# Equivalent constant-stress time of a linear voltage ramp

**Result.** Let lifetime scale as $V^{-m}$ and let consumed life add linearly. A ramp $V=Rt$ from zero to $V_f$ then consumes the same life as a constant stress at $V_f$ of duration

$$t_{\rm eq}=\frac{V_f}{R\,(m+1)} .$$

## 1. Premises and conventions

Voltages are magnitudes of fixed polarity. Temperature and all other stress conditions are held fixed. Compared specimens start fresh and identical.

- **P1, power law.** At constant voltage $V$ the lifetime is
$$\tau(V)=\tau_0\left(\frac{V}{V_0}\right)^{-m},\qquad m>0,\quad 0<V\le V_f .$$
Here $V_0$ is a reference voltage and $\tau_0$ the lifetime at $V_0$. At $V=0$ the rate of consumption $1/\tau$ is set to its limit, zero.
- **P2, linear accumulation.** A time $dt$ at voltage $V$ consumes the fraction $dt/\tau(V)$ of life, whatever came before. The consumed life is
$$D=\int\frac{dt}{\tau(V(t))},$$
with $D=0$ when fresh and $D=1$ at failure.
- **P3, ramp.** $V(t)=Rt$ with constant $R>0$, from $t=0$ to $t_f=V_f/R$. The specimen does not fail before $t_f$, so $D\le 1$ at the end.

## 2. A rate law that gives P2

Let a damage variable $x$ start at 0, cause failure at $x_c$, and obey

$$\frac{dx}{dt}=k(V)\,g(x),$$

with $g$ continuous and positive on $[0,x_c]$. Divide by $g$ and integrate:

$$G(x)\equiv\int_0^x\frac{dx'}{g(x')}=\int_0^t k(V(t'))\,dt' .$$

At constant voltage, failure occurs when $k(V)\,\tau(V)=G(x_c)$. Hence $k(V)=G(x_c)/\tau(V)$, and

$$\frac{G(x)}{G(x_c)}=\int_0^t\frac{dt'}{\tau(V(t'))}=D .$$

This is P2. The damage $x$ itself need not grow linearly in time. Since $g>0$, $G$ is strictly increasing, so equal $D$ means equal $x$: two stresses that consume the same life leave the same damage state.

## 3. Life consumed by the ramp

Insert P1 and P3 into P2:

$$D_{\rm ramp}=\frac1{\tau_0}\int_0^{t_f}\left(\frac{Rt}{V_0}\right)^m dt .$$

Substitute $V=Rt$, $dt=dV/R$; the limits become $0$ and $V_f$:

$$D_{\rm ramp}=\frac{1}{\tau_0RV_0^m}\int_0^{V_f}V^m\,dV
=\frac{V_f^{m+1}}{(m+1)\,\tau_0RV_0^m}.$$

The lower limit contributes zero because $m+1>0$. Split off one factor $V_f$ and use $1/\tau(V_f)=(V_f/V_0)^m/\tau_0$:

$$D_{\rm ramp}=\frac{V_f}{R(m+1)}\,\frac1{\tau(V_f)} .$$

## 4. Equate with constant stress

A constant stress at $V_f$ lasting $t_{\rm eq}$ consumes

$$D_{\rm const}=\frac{t_{\rm eq}}{\tau(V_f)} .$$

Set $D_{\rm const}=D_{\rm ramp}$ and cancel $\tau(V_f)$:

$$\boxed{\,t_{\rm eq}=\frac{V_f}{R(m+1)}=\frac{t_f}{m+1}\,}$$

- $\tau_0$ and $V_0$ have cancelled. The conversion needs $m$, but no absolute lifetime.
- For $m\to0$ the lifetime no longer depends on voltage, and $t_{\rm eq}\to t_f$.
- For $m>0$, $t_{\rm eq}<t_f$: every earlier moment of the ramp is less severe than its end.

## 5. Where in the ramp the life is consumed

Stopping the integral of section 3 at $V<V_f$ gives the share of $D_{\rm ramp}$ consumed by then:

$$\frac{D(V)}{D_{\rm ramp}}=\left(\frac{V}{V_f}\right)^{m+1}.$$

Half of the ramp's consumption has occurred at

$$V_{1/2}=V_f\,2^{-1/(m+1)} .$$

**Ramp starting at $V_i>0$.** The share below $V_i$ is missing, so

$$t_{\rm eq}=\frac{V_f}{R(m+1)}\left[1-\left(\frac{V_i}{V_f}\right)^{m+1}\right].$$

**Power law known only above $V_1$.** Weaken P1: it holds for $V_1\le V\le V_f$, and below $V_1$ the lifetime is merely non-increasing in $V$. Put $q=(V_1/V_f)^{m+1}$.

- The part above $V_1$ contributes the equivalent time $(1-q)\,V_f/[R(m+1)]$.
- The part below $V_1$ lasts $V_1/R$ and consumes life at a rate between zero and $1/\tau(V_1)$. Its equivalent time at $V_f$ is therefore between zero and
$$\frac{V_1}{R}\,\frac{\tau(V_f)}{\tau(V_1)}=\frac{V_1}{R}\left(\frac{V_1}{V_f}\right)^m=\frac{V_f}{R}\,q .$$

Adding the two parts bounds the equivalent time:

$$\frac{V_f}{R(m+1)}(1-q)\;\le\;t_{\rm eq}\;\le\;\frac{V_f}{R(m+1)}(1+mq).$$

## 6. Staircase in place of a smooth ramp

Let the voltage take the values $kV_f/N$, $k=1,\dots,N$, each for a dwell $\theta=t_f/N$. The mean ramp rate is $R$. Since $\tau(V_f)/\tau(kV_f/N)=(k/N)^m$, the equivalent time at $V_f$ is

$$t_{\rm st}=\theta\sum_{k=1}^{N}\left(\frac kN\right)^m .$$

This is $t_f$ times a right-endpoint sum for $\int_0^1u^m\,du=1/(m+1)$. Because $u^m$ increases, the right-endpoint sum exceeds the integral and the left-endpoint sum falls below it. The two sums differ by $(1^m-0^m)/N=1/N$. Multiplying by $t_f$:

$$t_{\rm eq}<t_{\rm st}<t_{\rm eq}+\theta .$$

The staircase thus exceeds the smooth ramp by less than one dwell, and $t_{\rm st}\to t_{\rm eq}$ as $N\to\infty$.

## 7. Transfer to another voltage; ramp to breakdown

**Other voltage.** Let a constant stress at $V_s$, within the range of P1, consume the same life in time $t_s$. Then $t_s/\tau(V_s)=t_{\rm eq}/\tau(V_f)$, so

$$t_s=t_{\rm eq}\left(\frac{V_f}{V_s}\right)^m .$$

**Breakdown at the end of the ramp.** Let the specimen fail at $V_f=V_b$. Then $D_{\rm ramp}=1$, and section 3 gives

$$\tau(V_b)=\frac{V_b}{R(m+1)} .$$

The equivalent time is now the constant-stress lifetime at $V_b$. Solving $D_{\rm ramp}=1$ for the breakdown voltage:

$$V_b=\left[(m+1)\,\tau_0RV_0^m\right]^{1/(m+1)},\qquad
\frac{d\ln V_b}{d\ln R}=\frac1{m+1}.$$

For identical specimens ramped at two different rates $R_1,R_2$ this yields the exponent:

$$m=\frac{\ln(R_2/R_1)}{\ln(V_{b2}/V_{b1})}-1 .$$

If specimens share $m$ but differ in $\tau_0$, $V_b$ is an increasing function of $\tau_0$ at fixed $R$. Quantiles of $\tau_0$ then map to the same quantiles of $V_b$. If the groups ramped at $R_1$ and $R_2$ have the same distribution of $\tau_0$, a common quantile of $V_b$ belongs to the same $\tau_0$ in both, and the formula for $m$ holds with $V_{b1},V_{b2}$ taken at that quantile.

## 8. Numerical illustration

Take a model SiCOH interconnect dielectric with an assumed exponent $m=$ 15. It is ramped from zero at $R=$ 0.1 V/s and breaks down at $V_f=$ 30 V. These are conditions of the exercise, and the results are those of the model.

1. Ramp duration: $t_f=V_f/R=$ 300 s, or 5.0 minutes.
2. Equivalent time at 30 V: $t_{\rm eq}=t_f/(m+1)=$ 18.75 s. Since the ramp ended in breakdown, this is the constant-stress lifetime at that voltage.
3. Half of the life was consumed by $V_{1/2}=$ 28.7 V.
4. Transfer to a constant stress at $V_s=$ 20 V: $t_s=t_{\rm eq}(V_f/V_s)^m=$ 8210 s, or 2.28 hours.
5. Now keep the power law only from $V_1=$ 20 V upwards, with a non-increasing lifetime below. The bounds of section 5 place $t_{\rm eq}$ between 18.72 s and 19.18 s.

The ramp of 300 s therefore counts as 18.75 s of constant stress at its final voltage.

The ramp and a constant stress at $V_f=$ 30 V, applied to a fresh specimen for the last 18.75 s before the ramp ends, consume the same life. The figure shows $D$ for both over the last part of the ramp, with $m=$ 15 and $R=$ 0.1 V/s held fixed. The ramp has already consumed 0.356 of the life when the constant stress begins, but the constant stress catches up and both reach $D=1$ at $t_f=$ 300 s.

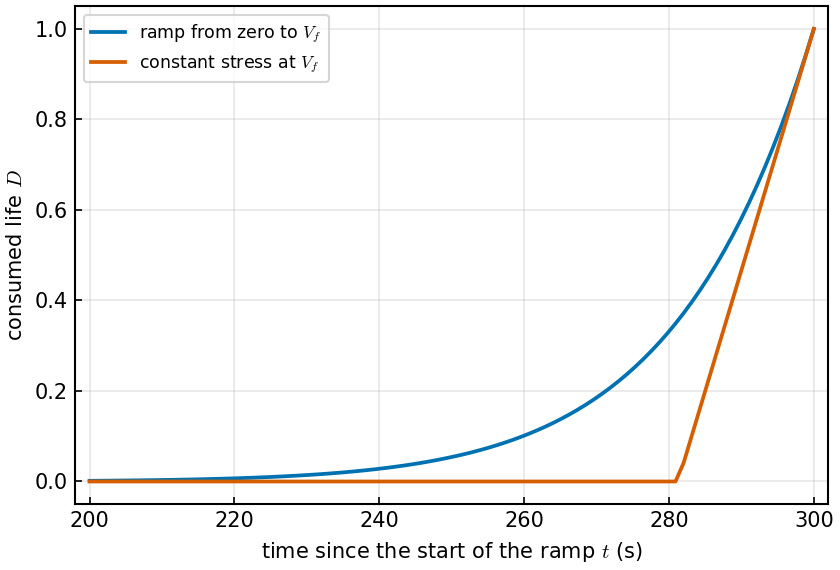

